# Feenberg scaling as a bilinear map of the coupling

**Conventions.** $H=H_0+V$, with $H_0$ and $V$ Hermitian matrices of finite size, and $E_0$ is a simple eigenvalue of $H_0$. The eigenvalue of $H_0+uV$ that tends to $E_0$ as $u\to0$ is analytic near $u=0$. Its Taylor series is the Rayleigh–Schrödinger series

$$E(u)=\sum_{k\ge0}E_k u^k ,$$

and the physical coupling is $u=1$. Feenberg scaling splits the same $H$ anew with a real parameter $a<1$:

$$H_0'=\frac{H_0}{1-a},\qquad V'=H-H_0' .$$

Write $c=1-a>0$. The eigenvalue of $H'(z)=H_0'+zV'$ that tends to $E_0/c$ as $z\to0$ is $E'(z)=\sum_n E_n'z^n$. Primes mark scaled quantities, not derivatives.

## Problem 1. The map of the coupling

Express $E'(z)$ through $E(u)$. Show that both functions give the same eigenvalue of $H$ at the physical coupling, provided $E(u)$ stays simple for $0\le u\le1$.

**Solution.** Since $V'=V-aH_0/(1-a)$,

$$H'(z)=\frac{1-az}{1-a}\,H_0+zV=\frac{1-az}{1-a}\,(H_0+uV),\qquad u=\frac{(1-a)z}{1-az}. \tag{1}$$

Multiplying a matrix by a number multiplies its eigenvalues by that number. At $z=0$ we have $u=0$ and the factor is $1/c$, which identifies the branch:

$$E'(z)=\frac{1-az}{1-a}\,E\!\left(\frac{(1-a)z}{1-az}\right). \tag{2}$$

The map $z\mapsto u$ is bilinear (a Möbius map) with determinant $1-a\ne0$. Its inverse is

$$z=\frac{u}{1-a+au}. \tag{3}$$

The points $0$ and $1$ are fixed. On $0\le z\le1$ the denominator $1-az$ is positive and $du/dz=c/(1-az)^2>0$, so this interval maps one to one onto $0\le u\le1$. Both functions therefore follow the same state. The prefactor in (2) equals 1 at $z=1$, and $E'(1)=E(1)$.

## Problem 2. The scaled coefficients

Find $E_n'$ in terms of the $E_k$, and write out orders 2 to 4.

**Solution.** Insert the series of $E(u)$ in (2), for small $|z|$:

$$E'(z)=\frac{1-az}{c}\,E_0+zE_1+\sum_{k\ge2}E_k\,c^{k-1}\frac{z^k}{(1-az)^{k-1}} .$$

The first two terms give $E_0'=E_0/c$ and $E_1'=E_1-aE_0/c$. Hence $E_0'+E_1'=E_0+E_1$: the energy through first order is unchanged. For the remaining terms use the binomial series

$$(1-t)^{-p}=\sum_{l\ge0}\binom{p-1+l}{p-1}t^l,\qquad |t|<1,\quad p=1,2,\dots \tag{4}$$

with $t=az$ and $p=k-1$. The power $z^n$ needs $l=n-k$, so

$$E_n'=\sum_{k=2}^{n}\binom{n-2}{k-2}\,a^{n-k}(1-a)^{k-1}E_k,\qquad n\ge2. \tag{5}$$

In particular

$$E_2'=cE_2,\qquad E_3'=acE_2+c^2E_3,\qquad E_4'=a^2cE_2+2ac^2E_3+c^3E_4. \tag{6}$$

The transformation is triangular: the scaled series through order $n$ follows from the unscaled one through order $n$. Neither $E_0$ nor $E_1$ enters (5). Multiples of the unit matrix may thus be subtracted from $H_0$ and $V$ without changing any order $n\ge2$.

## Problem 3. Where the singularities go

Let $E(u)$, continued along some path from the origin, have a singularity at $u_s$. Locate the corresponding singularity of $E'(z)$, and describe its motion in the reciprocal variable $w=1/u_s$.

**Solution.** $E(u)$ is a root of a characteristic polynomial with leading coefficient 1 and coefficients polynomial in $u$. Its singularities at finite $u$ are therefore branch points. Suppose $1-a+au_s\ne0$. Near $u_s$ the map (3) is analytic and invertible, and the prefactor in (2), equal to $1/(1-a+au)$, is analytic and nonzero. Continued along the image path, $E'(z)$ has a branch point of the same order at

$$z_s=\frac{u_s}{1-a+au_s}. \tag{7}$$

If $1-a+au_s=0$, the branch point is sent to infinity.

For $a\ne0$ one finite point, $z=1/a$, is the image of $u=\infty$. There $H'(1/a)=V/a$. A simple eigenvalue is analytic in the coupling, so this point is regular if the eigenvalues of $V$ are simple.

With $w'=1/z_s$, equation (7) becomes $w'=a+cw$, or

$$1-w'=c\,(1-w). \tag{8}$$

In the reciprocal plane the scaling is a dilation by the factor $c$ about the point 1.

The radius of convergence $\rho$ of the scaled series is the smallest $|z_s|$ met on continuing $E'(z)$ along rays from the origin. At $z=1$ the series converges if $\rho>1$ and diverges if $\rho<1$.

## Problem 4. How far a singularity can be moved

For which $u_s$ can a choice of $a<1$ give $|z_s|>1$? Which choice makes $|z_s|$ largest?

**Solution.** By Rellich's theorem the eigenvalues of $H_0+uV$ can be chosen analytic along the real axis, so $\operatorname{Im}w\ne0$. From (8),

$$|w'|^2=1-2c\operatorname{Re}(1-w)+c^2|1-w|^2 .$$

This parabola in $c$ equals 1 at $c=0$ and has its vertex at

$$c_*=\frac{\operatorname{Re}(1-w)}{|1-w|^2}. \tag{9}$$

If $\operatorname{Re}w\ge1$, then $c_*\le0$ and $|w'|>1$ for every $c>0$. The condition $\operatorname{Re}w\ge1$ reads $|u_s|^2\le\operatorname{Re}u_s$, that is $|u_s-\tfrac12|\le\tfrac12$. A branch point in this disc stays inside the unit circle for every $a<1$.

Outside the disc $c_*>0$, and $|z_s|>1$ holds for $0<c<2c_*$. The largest distance is reached at $c=c_*$:

$$|z_s|_{\max}=\frac{|1-w|}{|\operatorname{Im}w|}. \tag{10}$$

Both (9) and (10) take the same value for $w$ and its complex conjugate, so one choice serves a conjugate pair.

## Problem 5. The choice that removes third order

Assume $E_2\ne0$ and $E_3/E_2<1$. Fix $a$ by $E_3'=0$, find the energy through third order, and relate it to a Padé approximant.

**Solution.** By (6), $E_3'=c\,[E_2-c(E_2-E_3)]$. Its nonzero root is Feenberg's value

$$c_F=1-a_F=\frac{E_2}{E_2-E_3}, \tag{11}$$

which is positive by the assumption. The energy beyond first order is then

$$E_P=E_2'+E_3'=c_FE_2=\frac{E_2^2}{E_2-E_3}. \tag{12}$$

For general $c$ the sum is $E_2'+E_3'=2cE_2-c^2(E_2-E_3)$. Its derivative with respect to $c$ vanishes at $c_F$, so the same choice makes the third-order energy stationary in the scaling parameter.

Now consider

$$E^{[2/1]}(u)=E_0+uE_1+\frac{u^2E_2}{1-uE_3/E_2}.$$

This is a quadratic over a linear polynomial and agrees with $E(u)$ through $u^3$, so it is the $[2/1]$ Padé approximant. At $u=1$ it equals $E_0+E_1+E_P$. For $E_3\ne0$ its pole has $w=E_3/E_2$, hence $1-w=1/c_F$, and (8) gives $w'=0$. Feenberg's choice is the bilinear map that sends the Padé pole to infinity.

Inserting $a_FE_2=-c_FE_3$ in (6) gives the next term,

$$E_4'=c_F^3\left(E_4-\frac{E_3^2}{E_2}\right),$$

which vanishes when $E_2$, $E_3$, $E_4$ form a geometric progression.

## Problem 6. Two levels, unscaled

Take

$$H_0=\begin{pmatrix}0&0\\0&D\end{pmatrix},\qquad V=\begin{pmatrix}0&\kappa\\\kappa&\delta\end{pmatrix},\qquad G=D+\delta ,$$

with $D$, $\kappa$, $G$ positive. Here $D$ is the zeroth-order gap and $G$ the gap between the diagonal elements of $H$. Find $E(u)$ for the lower level, all its coefficients and its branch points.

**Solution.** The secular equation $E(E-D-u\delta)=u^2\kappa^2$ has the root

$$E(u)=\tfrac12\left[D+u\delta-\sqrt{(D+u\delta)^2+4\kappa^2u^2}\right], \tag{13}$$

where the square root equals $D$ at $u=0$. With the Catalan numbers $C_j=\binom{2j}{j}/(j+1)$, expansion of the root gives

$$E(u)=\sum_{m\ge1}(-1)^mC_{m-1}\frac{(\kappa u)^{2m}}{(D+u\delta)^{2m-1}} .$$

Apply (4) with $t=-u\delta/D$ and $p=2m-1$:

$$E_n=\sum_{m=1}^{\lfloor n/2\rfloor}(-1)^mC_{m-1}\binom{n-2}{2m-2}\frac{\kappa^{2m}}{D^{2m-1}}\left(-\frac{\delta}{D}\right)^{n-2m}. \tag{14}$$

Thus $E_2=-\kappa^2/D$ and $E_3=\kappa^2\delta/D^2$. The ratio $E_3/E_2=1-G/D$ is below 1, as Problem 5 requires.

The radicand in (13) factors as $D^2(1-w_+u)(1-w_-u)$. Its two simple zeros $u_s=1/w_\pm$ are the branch points, and they fix the unscaled radius $\rho_0$:

$$w_\pm=\frac{-\delta\pm2i\kappa}{D},\qquad \rho_0=\frac{D}{\sqrt{\delta^2+4\kappa^2}}. \tag{15}$$

## Problem 7. Two levels, scaled

Find the radius of convergence for general $c$, for $c_F$ and for $c_*$. Decide when Feenberg's choice enlarges it, and compare $E_P$ with the eigenvalue $E_c=E(1)$.

**Solution.** The scaled problem has the form of Problem 6 with $D\to D/c$ and $\delta\to G-D/c$, while $\kappa$ and $G$ are unchanged. Equation (15) then gives $w_\pm'=1-c\,(G\mp2i\kappa)/D$. This agrees with (8), because $1-w_\pm=(G\mp2i\kappa)/D$. The radius is

$$\rho(c)=\frac{D}{\sqrt{(D-cG)^2+4c^2\kappa^2}}. \tag{16}$$

Equations (11), (12) and (16) give

$$c_F=\frac{D}{G},\qquad E_P=-\frac{\kappa^2}{G},\qquad \rho_F=\frac{G}{2\kappa}. \tag{17}$$

The scaled gap is $D/c_F=G$, so $H_0'$ is the diagonal part of $H$: this is the Epstein–Nesbet partition. The branch points lie on the imaginary axis at $z_s=\pm i\rho_F$. All odd orders vanish, and $E_{2m}'=(-1)^mC_{m-1}\kappa^{2m}/G^{2m-1}$. The series converges for $G>2\kappa$ and diverges for $G<2\kappa$.

To compare the radii, use $D^2-G^2=-\delta(D+G)$:

$$\frac1{\rho_0^2}-\frac1{\rho_F^2}=\frac{\delta\,[\,\delta G^2+4\kappa^2(D+G)\,]}{D^2G^2}.$$

For $\delta>0$ the radius grows. For $\delta<0$ the inequality $\rho_F>\rho_0$ is equivalent to

$$\eta\equiv\frac{|\delta|\,G^2}{4\kappa^2(D+G)}>1. \tag{18}$$

The largest radius follows from (9) and (10):

$$c_*=1-a_*=\frac{DG}{G^2+4\kappa^2},\qquad \rho_*=\sqrt{1+\rho_F^2}. \tag{19}$$

Since $\rho_*>1$, every two-level problem of this class has a convergent scaled series. Since $\rho_*>\rho_F$, removing third order does not maximise the radius.

Finally, (13) at $u=1$ gives

$$E_c=\tfrac12\left[G-\sqrt{G^2+4\kappa^2}\right],\qquad \frac{E_P}{E_c}=\tfrac12\left[1+\sqrt{1+\rho_F^{-2}}\right]>1. \tag{20}$$

Both energies are negative, so the Padé sum lies below the eigenvalue.

## Problem 8. Minimal-basis H₂ as a two-level problem

Use atomic units (bohr, hartree) and omit the constant nuclear repulsion. Put one normalised Gaussian $(2\beta/\pi)^{3/4}e^{-\beta r^2}$ on each of two protons A and B, a distance $R$ apart. Let $H_0$ be the sum of the restricted Hartree–Fock operators of the two electrons (Møller–Plesset partition). Find $D$, $G$ and $\kappa$.

**Solution.** The overlap is $S=e^{-\beta R^2/2}$. Inversion symmetry fixes the orbitals:

$$\phi_1=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad \phi_2=\frac{\chi_A-\chi_B}{\sqrt{2(1-S)}},$$

where $\chi_A$ and $\chi_B$ are the two Gaussians. The reference determinant is $\phi_1^2$. The configurations $\phi_1\phi_2$ are odd under inversion and do not couple to it, which leaves $\phi_1^2$ and $\phi_2^2$.

Let $h_i$ be the diagonal one-electron integrals, $J_{ij}=(ii|jj)$ and $\kappa=(12|12)$, in charge-density notation. By the Slater–Condon rules the diagonal elements of $H$ are $2h_1+J_{11}$ and $2h_2+J_{22}$, and the coupling is $\kappa$. The orbital energies are $\varepsilon_1=h_1+J_{11}$ and $\varepsilon_2=h_2+2J_{12}-\kappa$. Subtract $E_0=2\varepsilon_1$ from $H_0$ and $E_1=-J_{11}$ from $V$. What remains is Problem 6 with

$$D=2(\varepsilon_2-\varepsilon_1),\qquad G=2(h_2-h_1)+J_{22}-J_{11}. \tag{21}$$

As $E_0+E_1$ is the Hartree–Fock energy, $E_c$ is the full configuration interaction correlation energy in this basis.

For the integrals, note that a product of two basis functions is their overlap times a normalised Gaussian density of exponent $2\beta$ at their midpoint. Define

$$f_\gamma(d)=\frac{\operatorname{erf}(\sqrt\gamma\,d)}{d},\qquad f_\gamma(0)=2\sqrt{\gamma/\pi}.$$

Such a density has the potential $f_{2\beta}(d)$ at distance $d$, and two of them repel with energy $f_\beta(d)$. With the kinetic terms included,

$$h_{AA}=\tfrac32\beta-f_{2\beta}(0)-f_{2\beta}(R),\qquad h_{AB}=S\left[\tfrac12\beta(3-\beta R^2)-2f_{2\beta}(R/2)\right].$$

The four distinct repulsion integrals are

$$p_0=(AA|AA)=f_\beta(0),\qquad p_1=(AA|BB)=f_\beta(R),$$

$$p_2=(AA|AB)=Sf_\beta(R/2),\qquad p_3=(AB|AB)=S^2f_\beta(0).$$

Transform to the orbitals, with the upper sign for $i=1$ and the lower for $i=2$:

$$h_i=\frac{h_{AA}\pm h_{AB}}{1\pm S},\qquad J_{ii}=\frac{p_0+p_1\pm4p_2+2p_3}{2(1\pm S)^2},$$

$$J_{12}=\frac{p_0+p_1-2p_3}{2(1-S^2)},\qquad \kappa=\frac{p_0-p_1}{2(1-S^2)}.$$

## Problem 9. H₂ at 1.4 and 3 bohr

Take an assumed exponent $\beta$ = 0.4 bohr⁻² at both distances; the results are those of this model. Compute the Padé sum, the branch points and the radii. Compare the partial sums through order 10 for $a=0$, $a_F$ and $a_*$.

**Solution.** Problem 8 supplies $D$, $G$ and $\kappa$, all positive at both distances, and $\delta$ is negative. Equations (14) to (20) give the other entries. Energies are in hartree.

| Quantity | $R$ = 1.4 bohr | $R$ = 3 bohr |
|---|---|---|
| $D$ | 2.0445 | 1.0407 |
| $G$ | 1.2496 | 0.4168 |
| $\kappa$ | 0.1378 | 0.1967 |
| $\delta$ | -0.7949 | -0.6239 |
| $E_2$ | -0.00928 | -0.03720 |
| $E_3$ | -0.00361 | -0.02230 |
| $E_P$ | -0.01519 | -0.09287 |
| $E_c$ | -0.01501 | -0.07820 |
| $a_F$ | -0.636 | -1.497 |
| $a_*$ | -0.560 | -0.320 |
| $u_s$ | 2.296 ± 0.796 $i$ | 1.193 ± 0.753 $i$ |
| $\rho_0$ | 2.430 | 1.411 |
| $\rho_F$ | 4.536 | 1.059 |
| $\rho_*$ | 4.645 | 1.457 |
| $\eta$ | 4.96 | 0.480 |

All six radii exceed 1, so all six series converge to their $E_c$. Feeding the coefficients (14) into (5) gives the errors $\sum_{k=2}^{n}E_k'-E_c$, in hartree.

At 1.4 bohr:

| $n$ | $a=0$ | $a=a_F$ | $a=a_*$ |
|---|---|---|---|
| 2 | 0.0057 | −1.8 × 10⁻⁴ | 5.2 × 10⁻⁴ |
| 3 | 0.0021 | −1.8 × 10⁻⁴ | −1.5 × 10⁻⁴ |
| 4 | 7.5 × 10⁻⁴ | 4.4 × 10⁻⁶ | −1.9 × 10⁻⁵ |
| 6 | 8.4 × 10⁻⁵ | −1.3 × 10⁻⁷ | 6.5 × 10⁻⁷ |
| 10 | 1.8 × 10⁻⁷ | −1.6 × 10⁻¹⁰ | 6.3 × 10⁻¹⁰ |

At 3 bohr:

| $n$ | $a=0$ | $a=a_F$ | $a=a_*$ |
|---|---|---|---|
| 2 | 0.041 | −0.015 | 0.029 |
| 3 | 0.019 | −0.015 | 0.0060 |
| 4 | 0.0067 | 0.0060 | −0.0019 |
| 6 | −9.9 × 10⁻⁴ | −0.0032 | −0.0014 |
| 10 | −1.7 × 10⁻⁴ | −0.0013 | 1.4 × 10⁻⁴ |

At 1.4 bohr, $\eta>1$ and Feenberg's choice moves the branch points outward. The unscaled third-order sum gives 85.9 % of $E_c$, and the Padé sum built from the same two coefficients gives 101.2 %. The error for $a_F$ is smaller in magnitude than the unscaled error at every listed order.

At 3 bohr the two fractions are 76.1 % and 118.8 %, so the Padé sum is again the closer one. But $\eta<1$, and the map moves the branch points inward, from distance 1.41 to 1.06. At orders 6 and 10 the error for $a_F$ is larger in magnitude than the unscaled error.

Solving $G=2\kappa$ with (21) shows that $\rho_F$ falls through 1 at $R$ = 3.06 bohr, where $\rho_0$ = 1.38 and $\rho_*=\sqrt2$. Just beyond this distance the series with $E_3'=0$ diverges, while the unscaled series and the series with $a_*$ converge.

Over which distances does each of the three series converge? The plot shows the radii (15), (17) and (19) against $R$ at fixed $\beta$ = 0.4 bohr⁻², with convergence wherever a curve lies above the line $\rho=1$. At short distances $\rho_F$ is close to $\rho_*$ and well above $\rho_0$, but it is the first to fall through 1, at 3.06 bohr; $\rho_0$ follows at a larger distance, while $\rho_*$ approaches 1 from above.

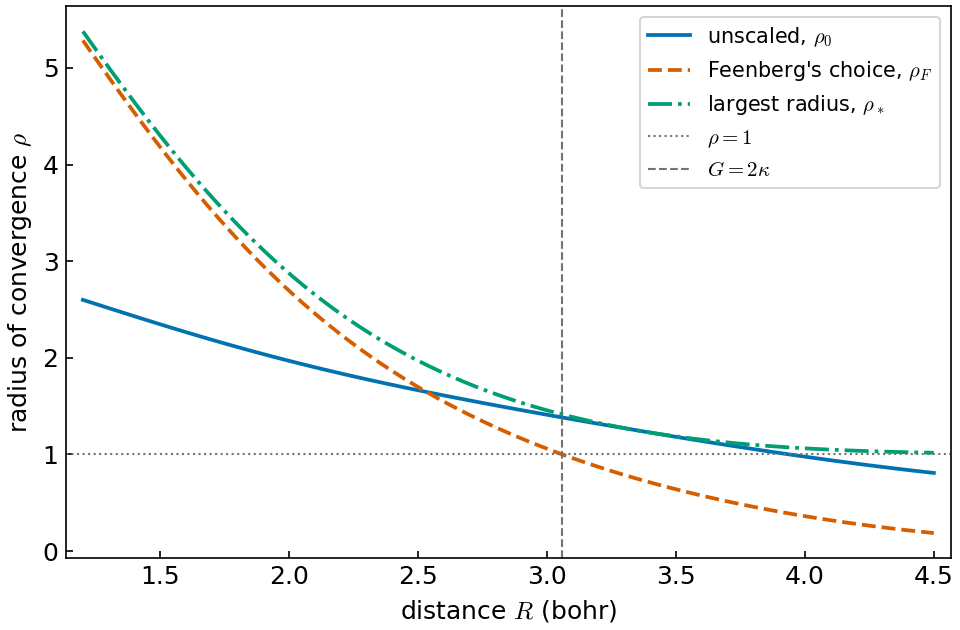

